# Margin comments on the transient mixed energy

The mixed energy of a trial function $\psi_T$ after a projection time $\tau\ge0$ is

$$E(\tau)=\frac{\langle\psi_T|He^{-\tau H}|\psi_T\rangle}{\langle\psi_T|e^{-\tau H}|\psi_T\rangle}.\tag{1}$$

Under the premises below it is an upper bound on the ground-state energy, it decreases monotonically, and its excess over the ground-state energy decays exponentially.

### 1. At "let $\psi_T$ be a trial function"

We use Hartree atomic units, with energies in $E_h$ and $\tau$ in $\hbar/E_h$. The premises are these.

- **P1.** $H$ is real, time independent, self-adjoint and bounded below. The bottom of its spectrum is a nondegenerate eigenvalue $E_0$ with normalised eigenfunction $\phi_0$.
- **P2.** $\psi_T$ is real and normalised, and its zeros form a set of measure zero. It lies in the domain of $H$, so $H\psi_T$ is square integrable.
- **P3.** The overlap $c_0=\langle\phi_0|\psi_T\rangle$ is not zero.
- **P4.** The projection starts from $\psi_T$ and uses $e^{-\tau H}$ itself, and averages are integrals. No time step or finite sample enters.

By the spectral theorem,

$$\psi_T=\sum_n c_n\phi_n,\qquad w_n=c_n^2,\qquad \sum_n w_n=1.$$

Here $\phi_n$ is the normalised projection of $\psi_T$ on the eigenspace of energy $E_n$. A degenerate level therefore counts once, and a level with no overlap gets no index. If the spectrum has a continuous part, each sum includes an integral over the spectral measure of $\psi_T$. This measure is non-negative, so the inequalities below hold for it too. P2 implies $\sum_n w_nE_n^2<\infty$.

### 2. At "average the local energy over the walkers"

Let $R$ stand for all particle coordinates. Define the mixed distribution and the local energy by

$$f(R,\tau)=\psi_T(R)\,\big[e^{-\tau H}\psi_T\big](R),\qquad E_L(R)=\frac{[H\psi_T](R)}{\psi_T(R)}.$$

Self-adjointness lets $H$ in the numerator of (1) act to the left, where it gives $E_L\psi_T$. Hence

$$E(\tau)=\frac{\int f\,E_L\,dR}{\int f\,dR}.\tag{2}$$

Replacing $H$ by $H-E_{\rm ref}$ in the exponent multiplies both integrals by $e^{\tau E_{\rm ref}}$, so a constant reference energy drops out.

The remaining steps use the three moments

$$M_k(\tau)=\sum_n w_nE_n^k\,e^{-\tau E_n},\qquad k=0,1,2.\tag{3}$$

They are finite by P1 and P2. Since $M_0\ge w_0e^{-\tau E_0}>0$, the ratio $E=M_1/M_0$ is defined at every $\tau$.

### 3. At "this is an upper bound"

The variational principle concerns a quotient with the same function on both sides, whereas (1) pairs $\psi_T$ with $e^{-\tau H}\psi_T$. The missing step is to split the propagator. The operator $e^{-\tau H/2}$ is bounded and self-adjoint, and it commutes with $H$, so one half can be moved into the bra:

$$E(\tau)=\frac{\langle\chi_\tau|H|\chi_\tau\rangle}{\langle\chi_\tau|\chi_\tau\rangle},\qquad \chi_\tau=e^{-\tau H/2}\psi_T.\tag{4}$$

The mixed energy is thus the Rayleigh quotient of the function projected for half the time. By the same identity, the Rayleigh quotient of $e^{-\tau H}\psi_T$ is $E(2\tau)$.

In the normalised state $\chi_\tau$ the energy $E_n$ has probability $p_n=w_ne^{-\tau E_n}/M_0$. These probabilities are non-negative and sum to one, so

$$E(\tau)-E_0=\sum_n p_n\,(E_n-E_0)\ge0.\tag{5}$$

Equality requires every excited weight to vanish, which means $\psi_T=\pm\phi_0$.

### 4. At "differentiating gives the variance"

On any interval $0\le\tau\le\tau_1$ the factors $e^{-\tau E_n}$ are bounded by $e^{\tau_1|E_0|}$, and the sums $\sum_n w_n|E_n|$ and $\sum_n w_nE_n^2$ converge. Dominated convergence then permits differentiation term by term, including the one-sided derivative at $\tau=0$:

$$\frac{dM_0}{d\tau}=-M_1,\qquad \frac{dM_1}{d\tau}=-M_2.$$

The quotient rule gives

$$\frac{dE}{d\tau}=-\frac{M_2}{M_0}+\left(\frac{M_1}{M_0}\right)^2=-\sum_n p_n\,\big[E_n-E(\tau)\big]^2\le0.\tag{6}$$

The slope is minus the variance of $H$ in the state $\chi_\tau$. No factor of 2 appears, because bra and ket each carry $\tau/2$.

The variance vanishes when a single energy carries all the probability, and is positive otherwise. The factors $e^{-\tau E_n}$ are positive, so no weight disappears at finite $\tau$. With P3 it follows that $E(\tau)$ decreases strictly unless $\psi_T=\pm\phi_0$.

### 5. At "the initial slope is the VMC variance"

At $\tau=0$ the mixed distribution is $\psi_T^2$, the density of variational Monte Carlo (VMC). Equation (2) then gives the variational energy, $E(0)=E_V=\int\psi_T^2E_L\,dR$. The second moment is a squared norm:

$$M_2(0)=\|H\psi_T\|^2=\int\psi_T^2\,E_L^2\,dR.$$

Inserting both into (6) gives

$$\left.\frac{dE}{d\tau}\right|_{0}=-\sigma^2,\qquad \sigma^2=\int\psi_T^2\,(E_L-E_V)^2\,dR.\tag{7}$$

For $\tau>0$ a propagator stands between the two local energies, since $M_2=\langle H\psi_T|e^{-\tau H}|H\psi_T\rangle$. Suppose that $e^{-\tau H}$ has a kernel $G(R,R';\tau)$, which is symmetric by P1, and define

$$W(R,R')=\frac{\psi_T(R)\,G(R,R';\tau)\,\psi_T(R')}{M_0}.$$

Integrating $W$ over either argument leaves $f/M_0$. Equation (6) becomes

$$-\frac{dE}{d\tau}=\iint W\,E_L(R)\,E_L(R')\,dR\,dR'-E^2,$$

which is the covariance of the local energies at the two ends of the projection. The variance $\sigma_f^2$ of $E_L$ over $f/M_0$, taken to be finite, has $E_L(R)^2$ in place of the product. Subtracting and using the symmetry of $W$ gives

$$\sigma_f^2+\frac{dE}{d\tau}=\frac12\iint W\,\big[E_L(R)-E_L(R')\big]^2\,dR\,dR'.$$

When $W\ge0$, the variance over the walkers is therefore an upper bound on the magnitude of the slope.

### 6. At "keep the leading exponential"

This step needs a further premise.

- **P5.** The lowest excited energy with nonzero weight is an eigenvalue $E_1=E_0+\Delta$ with $\Delta>0$. All remaining excited weight lies at or above $E_0+\Delta'$, with $\Delta'>\Delta$.

Write $\Delta_n=E_n-E_0$ and cancel $e^{-\tau E_0}$ from the numerator and denominator of (5):

$$E(\tau)-E_0=\frac{w_1\Delta\,e^{-\Delta\tau}+T(\tau)}{w_0+U(\tau)},\tag{8}$$

$$T=\sum_{n\ge2}w_n\Delta_ne^{-\Delta_n\tau},\qquad U=\sum_{n\ge1}w_ne^{-\Delta_n\tau}.$$

At $\tau=0$ the denominator is one, so $T(0)=E_V-E_0-w_1\Delta$ and $U(0)=1-w_0$. Replacing each exponential by the slowest one allowed in its sum gives

$$0\le T\le T(0)\,e^{-\Delta'\tau},\qquad 0\le U\le(1-w_0)\,e^{-\Delta\tau}.$$

Now divide (8) by $A(\tau)=(w_1/w_0)\,\Delta\,e^{-\Delta\tau}$. Dropping $T$ gives a lower bound and dropping $U$ an upper bound:

$$\frac{1}{1+\frac{1-w_0}{w_0}e^{-\Delta\tau}}\le\frac{E(\tau)-E_0}{A(\tau)}\le1+\frac{T(0)}{w_1\Delta}\,e^{-(\Delta'-\Delta)\tau}.\tag{9}$$

Both bounds tend to one. Under P1 to P5, therefore,

$$\boxed{E(\tau)-E_0\sim\left(\frac{c_1}{c_0}\right)^2\Delta\,e^{-\Delta\tau}\qquad(\tau\to\infty),}\tag{10}$$

where $\sim$ means that the ratio of the two sides tends to one.

Equation (4) accounts for the square and for the rate. The relative amplitude of $\phi_1$ in $\chi_\tau$ is $(c_1/c_0)e^{-\Delta\tau/2}$, and the Rayleigh quotient contains its square multiplied by the excitation energy $\Delta$. The upper bound in (9) closes at a different rate, $\Delta'-\Delta$.

### 7. At "project until converged"

The numerator of (8) is at most $(E_V-E_0)e^{-\Delta\tau}$, and the denominator is at least $w_0$. At every $\tau$, then,

$$E(\tau)-E_0\le\frac{E_V-E_0}{w_0}\,e^{-\Delta\tau}.$$

For a tolerance $\varepsilon<E_V-E_0$, the excess is at most $\varepsilon$ once $\tau$ reaches

$$\tau_B=\frac1\Delta\ln\frac{E_V-E_0}{w_0\,\varepsilon}.\tag{11}$$

The whole transient also fixes the ground-state weight. The excess equals $-\frac{d}{d\tau}\ln(e^{\tau E_0}M_0)$, and $e^{\tau E_0}M_0=w_0+U$ falls from 1 to $w_0$. Integration gives

$$\int_0^\infty\big[E(\tau)-E_0\big]\,d\tau=-\ln w_0.\tag{12}$$

### 8. At "$\Delta$ is the gap"

By P5, $\Delta$ is the gap to the lowest excited level that overlaps $\psi_T$, and symmetry can exclude lower ones. For two electrons with a spin-free Hamiltonian, let $X$ exchange the two positions. It is self-adjoint and commutes with $H$. Antisymmetry of the total wave function pairs $X=+1$ with singlets and $X=-1$ with triplets. For a singlet $\psi_T$ and a triplet $\phi$,

$$\langle\phi|\psi_T\rangle=\langle\phi|X\psi_T\rangle=\langle X\phi|\psi_T\rangle=-\langle\phi|\psi_T\rangle,$$

so the overlap is zero. In an atom, a trial function with total orbital angular momentum $L=0$ is likewise orthogonal to every state with $L>0$, since they belong to different eigenvalues of $\hat L^2$. A singlet $S$ trial function therefore relaxes at a rate set by an excited singlet $S$ level.

### 9. A numerical illustration: Li⁺ and the 1s2s singlet

**Model.** Take two nonrelativistic electrons and a fixed point nucleus of charge $Z$ = 3. We assume a radial model, in which wave functions depend on $r_1$ and $r_2$ and the repulsion $1/r_{12}$ is replaced by its angular average $1/r_>$, with $r_>=\max(r_1,r_2)$:

$$H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac Z{r_1}-\frac Z{r_2}+\frac1{r_>},\qquad \psi_T=\frac{Z^3}{\pi}e^{-Z(r_1+r_2)}.$$

Each factor of $\psi_T$ is a hydrogenic ground state of energy $-Z^2/2$, so $E_L=-Z^2+1/r_>$. The density of $r_>$ is twice the radial density of one electron times the probability that the other lies farther in:

$$P(r)=8Z^3r^2e^{-2Zr}\left[1-e^{-2Zr}\left(1+2Zr+2Z^2r^2\right)\right].$$

Integration gives $\langle1/r_>\rangle=5Z/8$ and $\langle1/r_>^2\rangle=Z^2/2$. Hence $E_V=-Z^2+5Z/8$ = -7.125 $E_h$ and $\sigma^2=7Z^2/64$ = 0.984 $E_h^2$.

**Basis.** To obtain a spectrum, we restrict $H$ to the span of the 25 products $e^{-\zeta_kr_1-\zeta_lr_2}$. The exponents are $\zeta_k=Zq^{k-3}$ for $k=0,\dots,4$, with an assumed ratio $q$ = 2. This span contains $\psi_T$. With the measure $r^2dr$, the one-electron overlap and energy integrals between exponents $a$ and $b$ are

$$s_{ab}=\frac{2}{(a+b)^3},\qquad h_{ab}=\frac{ab-Z(a+b)}{(a+b)^3}.$$

If $\alpha$ and $\beta$ are the sums of the bra and ket exponents for electrons 1 and 2, the repulsion integral is

$$\iint\frac{e^{-\alpha r_1-\beta r_2}}{r_>}\,r_1^2r_2^2\,dr_1dr_2=\frac{2(\alpha^2+3\alpha\beta+\beta^2)}{\alpha^2\beta^2(\alpha+\beta)^3}.$$

Orthonormalising the orbitals and diagonalising gives the levels below. Equations (3) to (6) and (8) to (12) apply to this symmetric matrix, and all the following numbers belong to this finite model.

| Level | Energy ($E_h$) | Weight in $\psi_T$ |
|---|---|---|
| 1s² singlet, $E_0$ | -7.2492 | 0.9684 |
| 1s2s triplet | -5.1078 | 0 |
| 1s2s singlet, $E_1$ | -5.0373 | 0.00834 |
| next singlet, $E_2$ | -4.7301 | 0.00205 |

The triplet lies below the 1s2s singlet but has no weight. The rate is therefore set by the singlet gap $\Delta$ = 2.21 $E_h$, or 60.2 eV. The prefactor in (10) is 0.0191 $E_h$, and $\Delta'-\Delta$ = 0.307 $E_h$.

**Transient.** Evaluating the moments (3) with all the eigenvalues and weights gives:

| $\tau$ ($\hbar/E_h$) | $E-E_0$ ($E_h$) | $-dE/d\tau$ ($E_h^2/\hbar$) | $(E-E_0)/A$ |
|---|---|---|---|
| 0 | 0.124 | 0.917 | 6.52 |
| 1/2 | 0.0191 | 0.0623 | 3.04 |
| 1 | 0.00412 | 0.0119 | 1.97 |
| 2 | 2.95 × 10⁻⁴ | 7.19 × 10⁻⁴ | 1.29 |
| 4 | 2.98 × 10⁻⁶ | 6.68 × 10⁻⁶ | 1.09 |
| 8 | 4.03 × 10⁻¹⁰ | 8.94 × 10⁻¹⁰ | 1.02 |

The curve starts at $E_V$ because $\psi_T$ lies in the span. Its initial slope is smaller in magnitude than $\sigma^2$, because the variance of the matrix is the squared norm of the projection of $(H-E_V)\psi_T$ on the span, whereas $\sigma^2$ is the squared norm of the whole function. The area under the excess is 0.0321, equal to $-\ln w_0$ as (12) requires.

The excess initially decays at the relative rate 7.38 $E_h/\hbar$, faster than the final rate $\Delta$. It reaches a tolerance of $\varepsilon$ = 0.0001 $E_h$ at $\tau$ = 2.45 $\hbar/E_h$. The single exponential (10) reaches that tolerance earlier, at 2.37 $\hbar/E_h$, and the bound (11) guarantees it from $\tau_B$ = 3.24 $\hbar/E_h$ onward.

The step "keep the leading exponential" is illustrated by plotting the excess $E(\tau)-E_0$ of the finite model, with $Z$ = 3 and $q$ = 2, on a logarithmic scale beside the single exponential (10) and the bound behind (11). The excess falls steeply at first, while the higher levels die out, and then approaches the straight line of (10) from above. The bound has the same rate $\Delta$ but lies a factor of 6.7 above that line, so it crosses the tolerance at $\tau_B$, later than the excess itself.

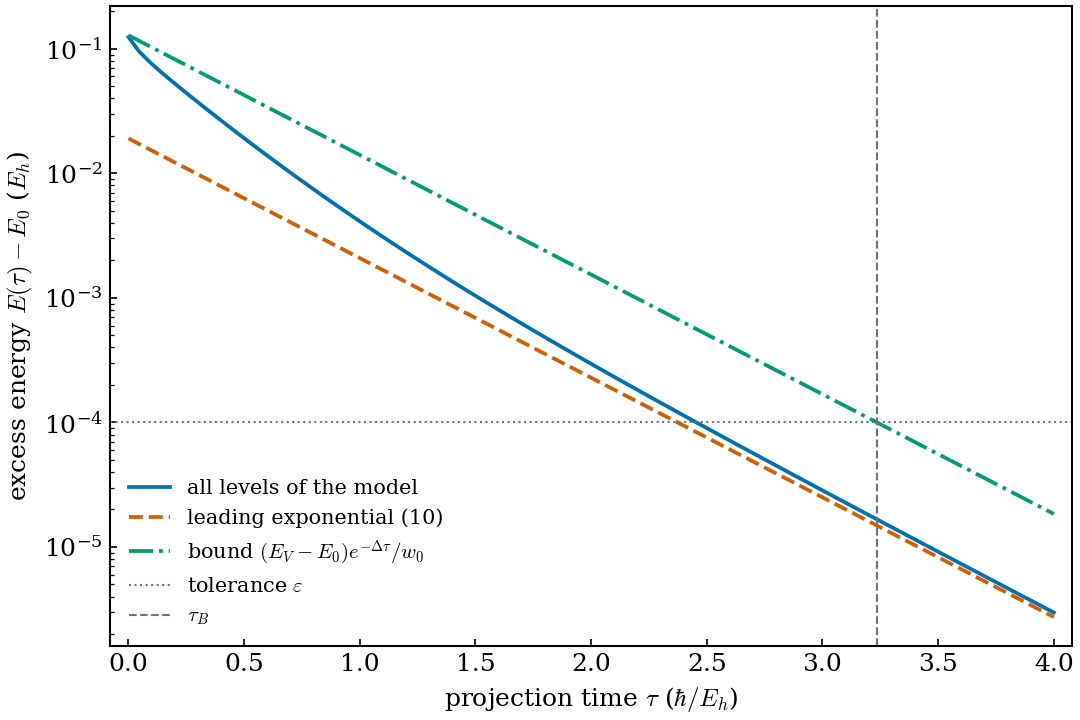

